\section{Two-band Zener tunnelling exponent}

\subsection{Model, conventions and result}

An electron tunnels from the valence band to the conduction band of a crystal with gap $E_g$ in a uniform electric field of magnitude $F$. The elementary charge is $q>0$, and the field points along $-x$, so that the force on the electron is $f=qF>0$ along $+x$ and its potential energy is $-fx$. The transverse momentum is zero. Energies are measured from midgap at $x=0$, and $\Delta=E_g/2$.

The two bands are described by a two-component envelope function $\psi=(a,b)^{T}$ and the Hamiltonian
\begin{equation}
H=v\,p\,\sigma_z+\Delta\,\sigma_x-fx ,\qquad p=-i\hbar\frac{\partial}{\partial x},
\label{eq:H}
\end{equation}
where $\sigma_x$ and $\sigma_z$ are Pauli matrices and $v>0$ is the interband velocity parameter. The potential energy multiplies both components alike. For $f=0$ and a plane wave with $p=\hbar k$, the condition $\det(H-E)=0$ gives
\begin{equation}
E^2=\Delta^2+\hbar^2v^2k^2 .
\label{eq:disp}
\end{equation}
Expansion of the two branches about $k=0$ gives
\begin{equation}
E=\pm\left(\Delta+\frac{\hbar^2v^2k^2}{2\Delta}+\dots\right).
\end{equation}
The electron and the hole therefore have the same band-edge mass $m$, with
\begin{equation}
m=\frac{\Delta}{v^2}=\frac{E_g}{2v^2},\qquad v=\sqrt{\frac{E_g}{2m}} .
\label{eq:mass}
\end{equation}

The strength of the field enters through the dimensionless number
\begin{equation}
g^2=\frac{\Delta^2}{\hbar v f}=\frac{E_g^2}{4\hbar v\,qF}.
\label{eq:g}
\end{equation}
Both derivations below lead to the transmission probability $T=\exp(-\pi g^2)$. Insertion of $v$ from \eqref{eq:mass} turns this into
\begin{equation}
T=\exp\left(-\frac{\pi\,m^{1/2}E_g^{3/2}}{2\sqrt2\,\hbar qF}\right).
\label{eq:result}
\end{equation}
The mass $m$ is that of each carrier. In terms of the reduced mass $m_r=m/2$ the same exponent reads $-\pi m_r^{1/2}E_g^{3/2}/(2\hbar qF)$.

\subsection{First derivation: decay through the gap at fixed energy}

\paragraph{Forbidden interval.}
Consider a stationary state with $H\psi=0$. A different energy shifts the origin of $x$ and leaves the transmission unchanged. At position $x$ the energy relative to the local midgap is $fx$. By \eqref{eq:disp}, the local wave number obeys
\begin{equation}
\hbar^2v^2k^2=(fx)^2-\Delta^2 .
\end{equation}
It is real in the valence region $x<-\Delta/f$ and in the conduction region $x>\Delta/f$. Between these two turning points $k=\pm i\kappa$, with
\begin{equation}
\kappa(x)=\frac{\sqrt{\Delta^2-(fx)^2}}{\hbar v}.
\label{eq:kappa}
\end{equation}
The length of the forbidden interval is $2\Delta/f=E_g/(qF)$.

\paragraph{Wave equation in scaled form.}
Let $y=fx/\Delta$, so that the turning points lie at $y=\pm1$. The two components of $H\psi=0$ become
\begin{equation}
\frac{d\psi}{dy}=N\psi,\qquad
N=ig^2\begin{pmatrix} y&-1\\ 1&-y\end{pmatrix}.
\end{equation}
A second differentiation gives $\psi''=(N'+N^2)\psi$. Since
\begin{equation}
N^2=g^4(1-y^2)\begin{pmatrix}1&0\\0&1\end{pmatrix},\qquad
N'=ig^2\sigma_z ,
\end{equation}
the components decouple, and the upper one satisfies
\begin{equation}
\frac{d^2a}{dy^2}=\left[g^4(1-y^2)+ig^2\right]a .
\label{eq:a-y}
\end{equation}

\paragraph{WKB solution.}
Write $a=\exp\left(\int w\,dy\right)$. Equation \eqref{eq:a-y} then becomes
\begin{equation}
w^2+w'=g^4(1-y^2)+ig^2 .
\end{equation}
For large $g^2$ set $w=g^2w_0+w_1+\dots$, where the successive terms fall by powers of $g^{-2}$. The terms of order $g^4$ give $w_0^2=1-y^2$. The solution that decays toward the conduction region has
\begin{equation}
w_0=-\sqrt{1-y^2}.
\end{equation}
The terms of order $g^2$ give $2w_0w_1+w_0'=i$, and hence
\begin{equation}
w_1=-\frac{i}{2\sqrt{1-y^2}}+\frac{y}{2(1-y^2)} .
\end{equation}
The imaginary part of $w_1$ changes the phase of $a$. Its real part integrates to the prefactor $(1-y^2)^{-1/4}$. To this order,
\begin{equation}
|a(y)|^2=\frac{C}{\sqrt{1-y^2}}\,
\exp\left(-2g^2\int_0^y\sqrt{1-u^2}\,du\right),
\label{eq:moda}
\end{equation}
with a constant $C$. The first row of $\psi'=N\psi$ gives $b=ya+ia'/g^2$. At leading order this is $b=\left(y-i\sqrt{1-y^2}\right)a$, so that $|b|=|a|$ and the density $|a|^2+|b|^2$ has the same exponential dependence as $|a|^2$.

\paragraph{Transmission exponent.}
Take two points $-y_0$ and $y_0$ with $0<y_0<1$. The prefactor in \eqref{eq:moda} is even in $y$ and cancels from the ratio
\begin{equation}
\frac{|a(y_0)|^2}{|a(-y_0)|^2}
=\exp\left(-2g^2\int_{-y_0}^{y_0}\sqrt{1-y^2}\,dy\right).
\end{equation}
The WKB transmission is defined here as the limit of this ratio for $y_0\to1$, in which the two points reach the turning points. The integral is then the area of a half disc of unit radius, $\pi/2$, and
\begin{equation}
T=\exp\left(-2\int_{-\Delta/f}^{\Delta/f}\kappa\,dx\right)=\exp(-\pi g^2).
\label{eq:TA}
\end{equation}
With \eqref{eq:mass} and \eqref{eq:g} this is \eqref{eq:result}.

\subsection{Second derivation: passage through the gap in time}

\paragraph{Reduction to a two-level problem.}
The second route starts again from \eqref{eq:H} and follows the electron in time. The substitution $\psi(x,t)=e^{ifxt/\hbar}\varphi(x,t)$ removes the potential energy from $i\hbar\,\partial\psi/\partial t=H\psi$ and leaves
\begin{equation}
i\hbar\frac{\partial\varphi}{\partial t}
=\left[v(p+ft)\sigma_z+\Delta\sigma_x\right]\varphi .
\end{equation}
The operator $p$ commutes with the bracket, so each plane-wave component of $\varphi$ evolves separately. Its momentum eigenvalue is absorbed into the origin of time. With
\begin{equation}
\tau=t\sqrt{\frac{vf}{\hbar}}
\end{equation}
and $g$ from \eqref{eq:g}, the amplitudes of one plane wave, again called $a$ and $b$, obey
\begin{equation}
i\frac{d}{d\tau}\begin{pmatrix}a\\b\end{pmatrix}
=\begin{pmatrix}\tau&g\\g&-\tau\end{pmatrix}
\begin{pmatrix}a\\b\end{pmatrix}.
\label{eq:LZ}
\end{equation}
The matrix is Hermitian, so $|a|^2+|b|^2$ is conserved.

\paragraph{Meaning of the amplitudes.}
The velocity operator is $(i/\hbar)[H,x]=v\sigma_z$. Amplitude $a$ thus belongs to motion along $+x$ and amplitude $b$ to motion along $-x$. For $\tau\to-\infty$ the state with $b=0$ has the negative band energy and is a valence electron moving toward the barrier. For $\tau\to+\infty$ amplitude $a$ has the positive band energy and describes a conduction electron that moves on along $+x$. Amplitude $b$ then has the negative band energy and describes a reflected valence electron. The transmission is therefore
\begin{equation}
T=\frac{|a(+\infty)|^2}{|a(-\infty)|^2},\qquad b(-\infty)=0 .
\label{eq:Tdef}
\end{equation}

\paragraph{Solution.}
Differentiation of \eqref{eq:LZ} and elimination of $b$ give
\begin{equation}
\frac{d^2a}{d\tau^2}+\left(\tau^2+g^2+i\right)a=0 .
\label{eq:weber}
\end{equation}
The parabolic cylinder function $D_\nu(z)$ satisfies
\begin{equation}
\frac{d^2D_\nu}{dz^2}+\left(\nu+\frac12-\frac{z^2}{4}\right)D_\nu=0 .
\end{equation}
The choice
\begin{equation}
z=\sqrt2\,e^{-3\pi i/4}\,\tau,\qquad \nu=-\frac{ig^2}{2}
\end{equation}
gives $z^2=2i\tau^2$ and turns this equation into \eqref{eq:weber}. Hence $a=D_\nu(z)$ is a solution.

Its behaviour at large $|z|$ follows from the asymptotic forms of $D_\nu$. For $|\arg z|<3\pi/4$,
\begin{equation}
D_\nu(z)\sim z^\nu e^{-z^2/4},
\label{eq:as1}
\end{equation}
and for $-5\pi/4<\arg z<-\pi/4$,
\begin{equation}
D_\nu(z)\sim z^\nu e^{-z^2/4}
-\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{-i\pi\nu}z^{-\nu-1}e^{z^2/4}.
\label{eq:as2}
\end{equation}

\paragraph{Early times.}
For $\tau<0$ one has $z=\sqrt2\,|\tau|e^{i\pi/4}$, and \eqref{eq:as1} applies. The exponential has modulus one. Since $\nu$ is imaginary, $|z^\nu|=\exp\left(\tfrac12g^2\arg z\right)$, which gives
\begin{equation}
|a(-\infty)|^2=e^{\pi g^2/4}.
\label{eq:early}
\end{equation}
The first row of \eqref{eq:LZ} reads $gb=ia'-\tau a$. For $a\propto\tau^\nu e^{-i\tau^2/2}$ the terms linear in $\tau$ cancel and $gb\sim i\nu a/\tau$. Thus $b(-\infty)=0$, as \eqref{eq:Tdef} requires.

\paragraph{Late times.}
For $\tau>0$ one has $\arg z=-3\pi/4$, and \eqref{eq:as2} applies. The second term falls as $1/\tau$ and drops out of $a(+\infty)$. The first term gives
\begin{equation}
|a(+\infty)|^2=e^{-3\pi g^2/4}.
\label{eq:late}
\end{equation}
Division of \eqref{eq:late} by \eqref{eq:early} yields
\begin{equation}
T=e^{-3\pi g^2/4-\pi g^2/4}=e^{-\pi g^2},
\label{eq:TB}
\end{equation}
which is again \eqref{eq:result}.

\paragraph{Conservation of probability.}
The reflected amplitude provides a test of \eqref{eq:TB}. In $gb=ia'-\tau a$ the second term of \eqref{eq:as2}, which varies as $e^{i\tau^2/2}$, is multiplied by $-2\tau$ at leading order. Its factor $1/\tau$ is thereby compensated, and
\begin{equation}
|b(+\infty)|^2=\frac{4\pi}{g^2\,|\Gamma(ig^2/2)|^2}\,e^{-\pi g^2/4}.
\end{equation}
The identity $|\Gamma(is)|^2=\pi/(s\sinh\pi s)$ for real $s\neq0$, used at $s=g^2/2$, gives
\begin{equation}
|b(+\infty)|^2=2\sinh\left(\frac{\pi g^2}{2}\right)e^{-\pi g^2/4}
=e^{\pi g^2/4}\left(1-e^{-\pi g^2}\right).
\end{equation}
The reflection probability is $1-e^{-\pi g^2}$, and reflection and transmission add up to one.

\subsection{Evaluation for a model junction with the gap of GaN}

A heavily doped p--n junction is represented by a uniform field of 5 MV/cm across the forbidden interval. The gap is that of wurtzite GaN, 3.44 eV at 300 K (compiled value, Wing 2021). The common carrier mass is an assumed parameter, $m/m_e=$ 0.2, where $m_e$ is the free-electron mass. The transmission obtained is therefore that of the model.

Equation \eqref{eq:mass} gives $v=$ 1.23 × 10⁶ m/s, and the forbidden interval is 6.88 nm long. The field parameter is $g^2=$ 7.31, which is larger than one. The exponent and the transmission are
\begin{center}
$\pi g^2=$ 23.0, \qquad $T=$ 1.07 × 10⁻¹⁰.
\end{center}

At fixed $E_g$ and $m$ the result has the form $T=\exp(-F_0/F)$, with
\begin{equation}
F_0=\frac{\pi m^{1/2}E_g^{3/2}}{2\sqrt2\,\hbar q}.
\end{equation}
Here $F_0=$ 115 MV/cm. A fractional increase $\delta$ of the field multiplies $T$ by $\exp\left[(F_0/F)\,\delta/(1+\delta)\right]$. For $\delta=$ 0.1 this factor is 8.06.

The exponent scales as $m^{1/2}$. The following table shows the effect of the assumed mass at the same gap and field; all three masses are assumed.
\begin{center}
\begin{tabular}{ccc}
\hline
$m/m_e$ & $\pi g^2$ & $T$\\
\hline
0.1 & 16.2 & 8.88 × 10⁻⁸\\
0.2 & 23.0 & 1.07 × 10⁻¹⁰\\
0.4 & 32.5 & 7.89 × 10⁻¹⁵\\
\hline
\end{tabular}
\end{center}

The three transmission curves draw closer together on the logarithmic scale as the field increases. They show $T=\exp(-F_0/F)$ against $F$ for the three assumed masses of the table, with the gap fixed at 3.44 eV. The vertical line marks the field of the table, 5 MV/cm.

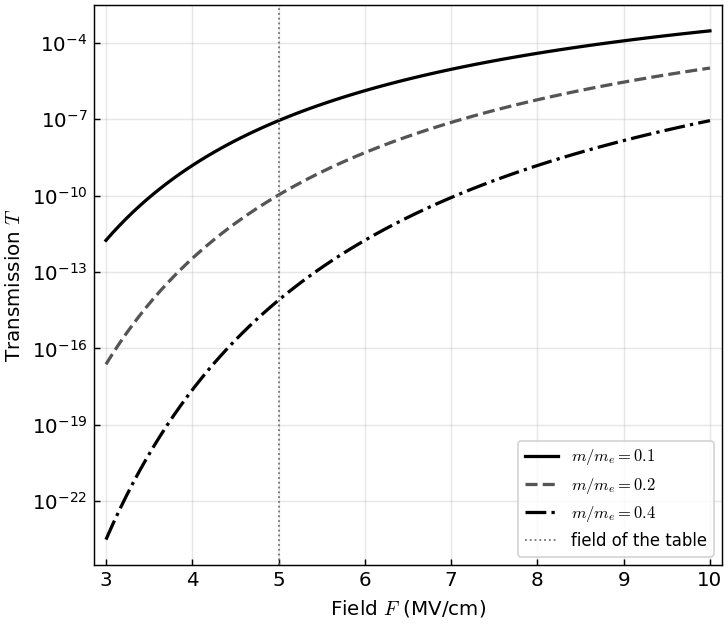

\subsection{What each route assumes}

\paragraph{Common premises.}
Both routes use the Hamiltonian \eqref{eq:H}. It contains two bands, a coupling linear in $p$, and no further term in $p^2$. This form makes the two band-edge masses equal and fixes the dispersion inside the gap. Both routes also take zero transverse momentum, a potential energy that acts alike on the two components, and the motion of a single electron without scattering.

\paragraph{First route.}
The expansion of $w$ assumes large $g^2$. It is made at fixed $y_0<1$, and the limit $y_0\to1$ is taken afterwards. The transmission is identified with the ratio of densities at the two ends of the forbidden interval. No matching to the travelling waves outside is carried out, so this route establishes the exponent and sets the prefactor of $T$ to one by definition. The integral in \eqref{eq:TA} uses the potential energy between the turning points, and uniformity of the field enters the exponent through that interval.

\paragraph{Second route.}
No expansion in $g^{-2}$ is made, and \eqref{eq:TB} holds for every $g>0$ within the model. The prefactor of one is here a result. In exchange, the field is uniform and constant for the whole motion, and the linear coupling $vp\,\sigma_z$ extends to arbitrarily large $|p|$, because the amplitudes are compared at $\tau\to\pm\infty$. The initial state is a pure valence state. The mathematical input is the pair of asymptotic forms \eqref{eq:as1} and \eqref{eq:as2}.

\paragraph{Independence.}
The first route fixes the energy and integrates a decay rate over position. The second fixes the conserved momentum eigenvalue and connects amplitudes between early and late times. It uses neither $\kappa(x)$ nor turning points. The two share the Hamiltonian and the definition of the mass, so their agreement confirms the factor $\pi/(2\sqrt2)$ for that Hamiltonian, while the choice of the Hamiltonian remains a premise of both.